Two-fluid model with a free exponent: does it matter that the specific-heat jump is taken at constant pressure?

Question

I am working through the generalised two-fluid model of a superconductor, whose free energy density is

f = −W x − ½ γ T² (1 − x)^a,   0 < a < 1.

Here x is the condensed fraction, W is the condensation energy density at T = 0, and γT is the electronic heat capacity of the normal state per unit volume. I find a jump ΔC/(γTc) = 2a/(1 − a). My exercise is a model of lead with an assumed jump ratio of 2.7, which gives a = 0.574.

What bothers me is that no volume appears anywhere in the derivation, while the jump in the exercise belongs to a free sample at zero pressure. I know that Cₚ − Cᵥ = Tβ²B, with β the volume expansion coefficient and B the isothermal bulk modulus, and my first thought was that this difference cancels between the two phases. Does it? If not, where did I assume a rigid lattice, what is the first correction, and how far does it move a?

Answer

If Tc depends on the volume, β and B both jump at the transition, and the two values of Tβ²B have to be worked out separately. Your formula gives the jump at fixed volume. At zero pressure it is multiplied by 1 + δ, where δ is of first order in 1/B and has three terms, given in equation (16). For the model of section 7, which combines compiled lattice data for lead with assumed electronic parameters, δ = −6.22 × 10⁻⁵, and the exponent extracted from the jump rises by 1.52 × 10⁻⁵.

1. The result for a rigid lattice

I use SI units and take a homogeneous sample in zero magnetic field, with W and γ positive. At each temperature x takes the value between 0 and 1 that minimises f; fluctuations of x are not part of the model. Subscripts n and s mark the normal and superconducting states, and ΔC means Cₛ − Cₙ at the transition.

The first two derivatives of f are

∂f/∂x = −W + ½ a γ T² (1 − x)^(a−1),

∂²f/∂x² = ½ a (1 − a) γ T² (1 − x)^(a−2).

The second is positive for 0 < a < 1 and T > 0, so a stationary point is the minimum. The first is negative at x = 0 as long as ½aγT² < W; at higher temperatures the minimum stays at x = 0. This fixes the transition temperature, and with t = T/Tc the stationary point follows:

W = ½ a γ Tc²,   (1)

1 − x = t^(2/(1−a)).   (2)

Since f is stationary in x, the entropy is the explicit derivative −∂f/∂T = γT(1 − x)^a, or

Sₛ = γ Tc t^((1+a)/(1−a)).   (3)

The heat capacity T dS/dT is then γTc(1 + a)/(1 − a) just below the transition and γTc just above it. The jump ratio of the rigid model, which I call r, is

r = ΔC/(γTc) = 2a/(1 − a),   so that   a = r/(2 + r).   (4)

Putting (1) and (2) back into f and subtracting the result from fₙ = −½γT² gives

fₙ − fₛ = W D(t),   D(t) = 1 − t²/a + ((1 − a)/a) t^(2/(1−a)).   (5)

The thermodynamic critical field is defined by ½μ₀Hc² = fₙ − fₛ. A parabola, Hc ∝ 1 − t², needs D = 1 − 2t² + t⁴. The last exponent in (5) exceeds 2, so comparing the t² terms requires a = ½, and that value does give the parabola.

At the transition D(1) = 0, D′(1) = 0 and D″(1) = 4/(1 − a). To second order in the distance from Tc, therefore,

fₙ − fₛ = ½ r γ (Tc − T)².   (6)

2. Where the lattice was held fixed

Steps (1) to (4) treat W and γ as two numbers. If they are functions of the volume, then by (1) so is Tc, unless W/γ stays constant. Holding W and γ constant while differentiating with respect to T is differentiating at fixed volume, and (4) is a statement about Cᵥ.

The same assumption removed the lattice from the problem. The elastic and phonon free energies depend on T and on the volume. If both phases have the same volume, these terms drop out of fₙ − fₛ, which is why they could be left out of f from the start.

At zero pressure the volume is a second variable that adjusts itself to minimise the free energy. The entropy is still the explicit derivative −∂f/∂T, since f is stationary in both variables. The heat capacity, however, involves the derivative of that entropy along the equilibrium path. Along that path the volume changes for two reasons: the normal solid expands on heating, and the condensate exerts a pressure of its own.

3. Letting the volume move

Let V₀ be the volume of the normal state at T = 0 and zero pressure, and let ε = V/V₀ − 1. All energies, entropies and heat capacities are per unit of V₀. The pressure is then p = −∂f/∂ε, the expansion coefficient is ∂ε/∂T at fixed p, and the bulk modulus is −∂p/∂ε at fixed T. Three premises replace the rigid lattice.

(i) The crystal is cubic and uniformly strained, with elastic constants independent of temperature. With each of the three normal strains equal to ε/3, the elastic energy is ½Bε², where B = (C₁₁ + 2C₁₂)/3. The zero-point energy of the phonons is counted in this term.

(ii) The electronic parameters are linear in the strain,

W(ε) = W₀(1 + wε),   γ(ε) = γ₀(1 + gε),

with constant w and g. The exponent a does not depend on ε.

(iii) The phonons have a Debye spectrum with Debye temperature Θ. All their frequencies scale as 1 − qε, with a constant Grüneisen parameter q, and do not depend on x. Their free energy is kept to first order in ε.

A mode of frequency ω has the thermal free energy kT ln(1 − exp(−ħω/kT)), with k the Boltzmann constant, and the derivative of this with respect to ln ω is the thermal energy of the mode. The phonon free energy is therefore fₚₕ(T) − qεU(T), where fₚₕ is its value at ε = 0 and U is the thermal energy of all modes. For n atoms per unit volume, U = 3nk u(T), with

u(T) = 3T (T/Θ)³ ∫ z³/(exp z − 1) dz,

c(T) = du/dT = 3 (T/Θ)³ ∫ z⁴ exp z/(exp z − 1)² dz,

both integrals running from 0 to Θ/T. With the abbreviation β∞ = 3nkq/B, the full free energy is

f = fₚₕ(T) + ½Bε² − Bβ∞ u(T) ε − W(ε) x − ½ γ(ε) T² (1 − x)^a.   (7)

Zero pressure means ∂f/∂ε = 0, which gives

ε = β∞ u(T) + [w W₀ x + ½ g γ₀ T² (1 − x)^a]/B.   (8)

In the normal state x = 0, so the strain and the expansion coefficient are

εₙ(T) = β∞ u(T) + gγ₀T²/(2B),   βₙ(T) = β∞ c(T) + gγ₀T/B.   (9)

Every term in (8) carries a factor 1/B, the first through β∞. The rigid model is the limit B → ∞ at fixed q, w and g, and the first correction to it is the term of order 1/B.

By (1), the transition temperature at a fixed strain obeys Tc(ε)² = 2W(ε)/(aγ(ε)). Its logarithmic derivative is

Γ(ε) = d ln Tc/dε = ½ [w/(1 + wε) − g/(1 + gε)],   (10)

and at zero strain this is Γ₀ = (w − g)/2.

4. The jump at zero pressure

The Gibbs energy G(T) at zero pressure is the minimum of (7) over x and ε. Minimise over x first. At fixed ε this is section 1 again, with W(ε) and γ(ε) in place of W and γ, so (5) and (6) hold at each strain. The normal-state part of (7) is quadratic in ε and has its minimum at εₙ(T), so it equals Gₙ(T) + ½B(ε − εₙ)².

I assume that no distant minimum of (7) lies lower than the one that starts from x = 0 and is followed here. On cooling, the free sample then reaches the transition at the temperature T₁ that solves T₁ = Tc(εₙ(T₁)). Write ε₁, β₁, γ₁ and Γ₁ for the values of εₙ, βₙ, γ and Γ at that point, and introduce two small quantities,

θ = T − T₁,   η = ε − εₙ(T).

To first order in them, ε − ε₁ = η + β₁θ. The distance of the sample from its own transition temperature, d = Tc(ε) − T, is then

d = Γ₁T₁η − (1 − λ)θ,   where   λ = Γ₁β₁T₁.   (11)

For d > 0, equation (6) gives the free energy to second order:

f − Gₙ = ½Bη² − ½ r γ₁ d².   (12)

Setting the derivative with respect to η to zero gives Bη = rγ₁Γ₁T₁d. Inserting this η into (11) and solving for d yields

d = −(1 − λ)θ/(1 − κ),   where   κ = r γ₁ Γ₁² T₁²/B.   (13)

I take κ < 1 and λ < 1, which the numbers below satisfy. The second derivative of (12) with respect to η is B(1 − κ), so the first condition makes the stationary point a local minimum. The second then makes d positive for θ < 0, so the condensate grows continuously as the sample cools through T₁, provided no distant minimum of (7) lies lower.

At the minimum the elastic term is ½Bη² = ½κrγ₁d², and hence

Gₛ − Gₙ = −½ r γ₁ (1 − κ) d² = −½ r γ₁ θ² (1 − λ)²/(1 − κ).

Terms of higher order in θ do not contribute to the second derivative at θ = 0. From Cₚ = −T d²G/dT²,

ΔCₚ = r γ₁ T₁ (1 − λ)²/(1 − κ).   (14)

The prefactor rγ₁T₁ is the jump ΔCᵥ of a sample clamped at the strain ε₁.

To form a jump ratio we must say which γ goes in the denominator. I use the limit of Cₚ/T in the normal state as T → 0. By (7) and (9), Gₙ = fₚₕ − ½γ₀T² − ½Bεₙ², and both fₚₕ and εₙ² vanish as T⁴, so this limit is γ₀. The jump ratio of the free sample is thus

R = ΔCₚ/(γ₀T₁) = r (1 + gε₁)(1 − λ)²/(1 − κ).   (15)

Each of ε₁, λ and κ is of order 1/B. To first order,

R = r(1 + δ),   δ = gε₁ − 2λ + κ.   (16)

Inside δ we may replace Γ₁ by Γ₀, γ₁ by γ₀ and r by R, since each replacement changes δ at order 1/B². So λ = Γ₀β₁T₁ and κ = Rγ₀Γ₀²T₁²/B to this order.

The three terms can be read off from the derivation.

• The term gε₁ appears because the lattice has expanded between T = 0 and T₁, so that γ at the transition differs from γ₀.

• The term −2λ appears because heating the normal solid by a small step shifts Tc, through the expansion, by λ times that step. The distance Tc − T closes at the rate 1 − λ, and the free energy is quadratic in that distance, which gives the factor 2.

• The term κ is a feedback. The condensate produces the strain η, and this strain raises Tc by Γ₁T₁η = κd, which strengthens the condensation. It is positive for either sign of Γ₁.

If R is given, the rigid formula returns the exponent a₀ = R/(2 + R), whereas the exponent in (7) belongs to r = R(1 − δ). Since da/dr = 2/(2 + r)², the first correction to the exponent is

a − a₀ = −2Rδ/(2 + R)² = −a₀(1 − a₀) δ.   (17)

5. Why Tβ²B does not cancel

The same expansion gives the bulk modulus and the expansion coefficient just below T₁. The first is the curvature of (12), and the second is β₁ + dη/dθ:

Bₛ = B(1 − κ),   βₛ = β₁ − r γ₁ Γ₁ T₁ (1 − λ)/[B(1 − κ)].   (18)

For Γ₁ ≠ 0 we can write β₁ = λ/(Γ₁T₁) and βₛ = (λ − κ)/[(1 − κ)Γ₁T₁]. Applying your identity to each phase and subtracting gives

ΔCₚ − ΔCᵥ = T₁(Bₛβₛ² − Bβ₁²) = r γ₁ T₁ (κ − 2λ + λ²)/(1 − κ).

This is (14) minus rγ₁T₁, so the two routes agree. For Γ₁ = 0 both λ and κ vanish, neither β nor B jumps, and the cancellation you expected does take place.

There is a second check. A pressure p lowers εₙ by p/B. Differentiating the condition T₁ = Tc(εₙ) with respect to p then gives

dT₁/dp = −Γ₁T₁/[B(1 − λ)].   (19)

Ehrenfest's relation for a continuous transition, dT₁/dp = T₁(βₛ − β₁)/ΔCₚ, gives the same expression when (14) and (18) are inserted.

6. The other results, to the same order

Equation (1) holds at the strain ε₁ with Tc = T₁. Expanding W(ε₁) and γ(ε₁) turns it into

W₀ = ½ a γ₀ T₁² (1 − 2Γ₀ε₁).   (20)

For the temperature dependence, now let t = T/T₁ and write y = t^(2/(1−a)). The strain (8) is already of order 1/B, so the rigid solution may be used on its right side. With t²y^a = y, the strain of the superconducting state is

εₛ(T) = β∞ u(T) + (γ₀T₁²/(2B)) [a w (1 − y) + g y],   (21)

which equals ε₁ at t = 1. Equation (2) holds with Tc(εₛ) = T₁[1 + Γ₀(εₛ − ε₁)] as its transition temperature. Expanding the power gives

1 − x = t^(2/(1−a)) [1 + 2Γ₀(ε₁ − εₛ)/(1 − a)].   (22)

The electronic part of the entropy, Sₑ = γ(εₛ)T(1 − x)^a, becomes

Sₑ = γ₀T₁ t^((1+a)/(1−a)) [1 + gεₛ + rΓ₀(ε₁ − εₛ)].   (23)

For Γ₀ ≠ 0 the bracket in (22) depends on temperature through (21), so the free sample does not follow the pure power law (2). For g ≠ rΓ₀ the same is true of the bracket in (23) and the power law (3). By (7), the total entropy also contains the phonon term Bβ∞c(T)ε, which differs between the two phases because their strains differ.

7. How large it is for a jump of 2.7

For the lattice I use compiled values for lead. The room-temperature elastic constants are C₁₁ = 49.66 GPa and C₁₂ = 42.31 GPa (Blaschke). They give B = 44.8 GPa, which by premise (i) the model uses at all temperatures. The Debye temperature is Θ = 105 K (Wikipedia). The linear expansion coefficient is α = 28.9 ppm/K at Tᵣ = 293 K (Kaye and Laby Online, NPL).

The electronic parameters are assumed: besides R = 2.7, I take T₁ = 7 K, γ₀ = 160 J/(m³ K²), g = 1.5 and Γ₀ = 2.5. The results that follow are therefore those of this model, not properties of lead. The assumed values imply w = g + 2Γ₀ = 6.5 and, from (19) at leading order, dT₁/dp = −0.391 K/GPa.

To first order in the strain, the volume expansion coefficient is three times the linear one. Equation (9) at Tᵣ then fixes β∞, so that n and q are not needed separately:

β∞ = (3α − gγ₀Tᵣ/B)/c(Tᵣ).

The Debye integrals give c(Tᵣ) = 0.994, c(T₁) = 0.0231 and u(T₁) = 0.0404 K. Hence β∞ = 8.57 × 10⁻⁵ K⁻¹, and at the transition

ε₁ = 3.59 × 10⁻⁶,   β₁ = 2.01 × 10⁻⁶ K⁻¹.

The phonons supply 98.1 percent of β₁. The three terms of (16) and their sum are

change of γ:   gε₁ = 5.39 × 10⁻⁶

drift of Tc with thermal expansion:   −2λ = −7.05 × 10⁻⁵

feedback through the strain:   κ = 2.96 × 10⁻⁶

total:   δ = −6.22 × 10⁻⁵

The drift term is larger in magnitude than the other two together, so the free sample has a smaller jump ratio than the clamped one. Keeping the feedback term alone would give the wrong sign.

The correction δ and its three terms in (16) are plotted in parts per million against Γ₀, with R = 2.7, T₁ = 7 K, g = 1.5, γ₀ and the lattice data held fixed. Except near Γ₀ = 0, the total is dominated by the drift term −2λ, which is linear in Γ₀. The constant term gε₁ and the quadratic feedback κ lift it only slightly above that line.

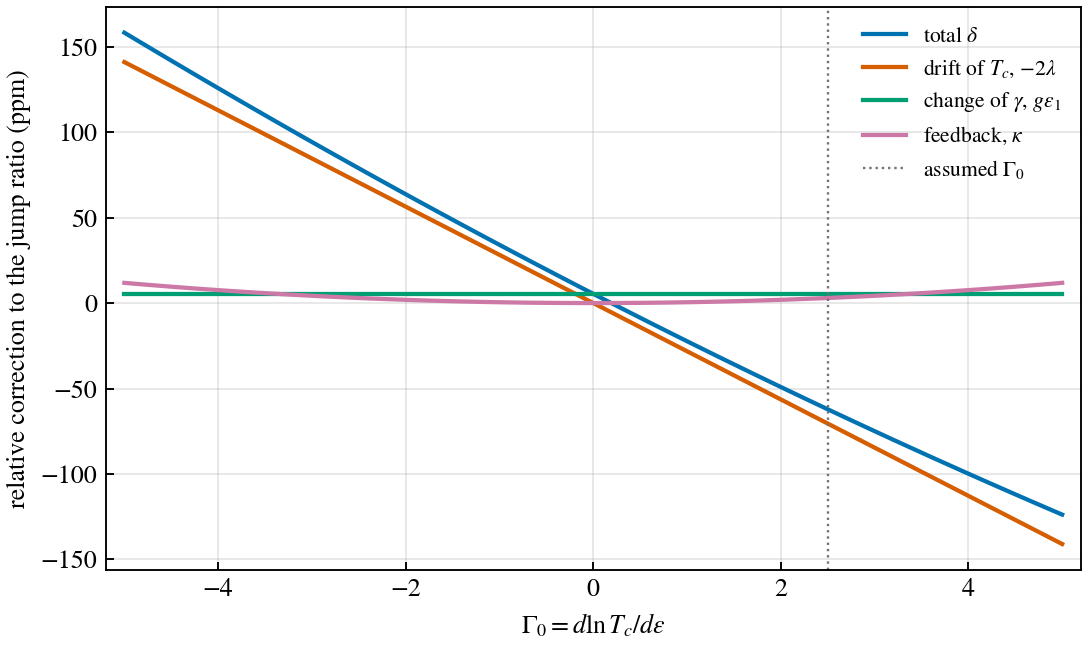

From (17), the exponent moves from a₀ = 0.574468 to a = 0.574483, a shift of 1.52 × 10⁻⁵. Evaluating (15) at this exponent without expanding it gives a value of R/r − 1 that differs from δ by 2.7 × 10⁻⁹, which is the size of the higher orders within the model. For comparison, changing the assumed jump by half a unit in its last digit, 0.05, moves a₀ by 0.0045, which is 300 times the shift caused by the lattice.

The corrections of section 6 come out as follows. The relative correction to W₀ in (20) is −1.80 × 10⁻⁵. At t = 0.5 the relative correction to 1 − x in (22) is 3.59 × 10⁻⁵, and that to the electronic entropy in (23) is 2.14 × 10⁻⁵. By (18) at leading order, the bulk modulus falls by the fraction 2.96 × 10⁻⁶ on entering the superconducting state, and the expansion coefficient falls by 1.69 × 10⁻⁷ K⁻¹, or 8.4 percent of β₁.

The sign of δ depends on the assumed Γ₀: reversing the sign of Γ₀, with g unchanged, gives δ = 7.88 × 10⁻⁵. Its magnitude can be bounded over a range of assumed values. By the triangle inequality,

|δ| ≤ gε₁ + 2|Γ₀|β₁T₁ + Rγ₀Γ₀²T₁²/B,

so for |Γ₀| up to 5, with the other inputs unchanged, |δ| ≤ 1.58 × 10⁻⁴ and |a − a₀| ≤ 3.87 × 10⁻⁵.

These results hold for a homogeneous cubic sample in zero field, with x and ε at the minimum of (7), under premises (i) to (iii), and with λ and κ below 1, provided no distant minimum of (7) lies lower than the one followed in section 4. Equations (16), (17) and (20) to (23) are of first order in 1/B. With the inputs of this section, and for |Γ₀| up to 5, the model with a jump ratio of 2.7 has a = 0.57 to two decimals, whether the sample is clamped or free.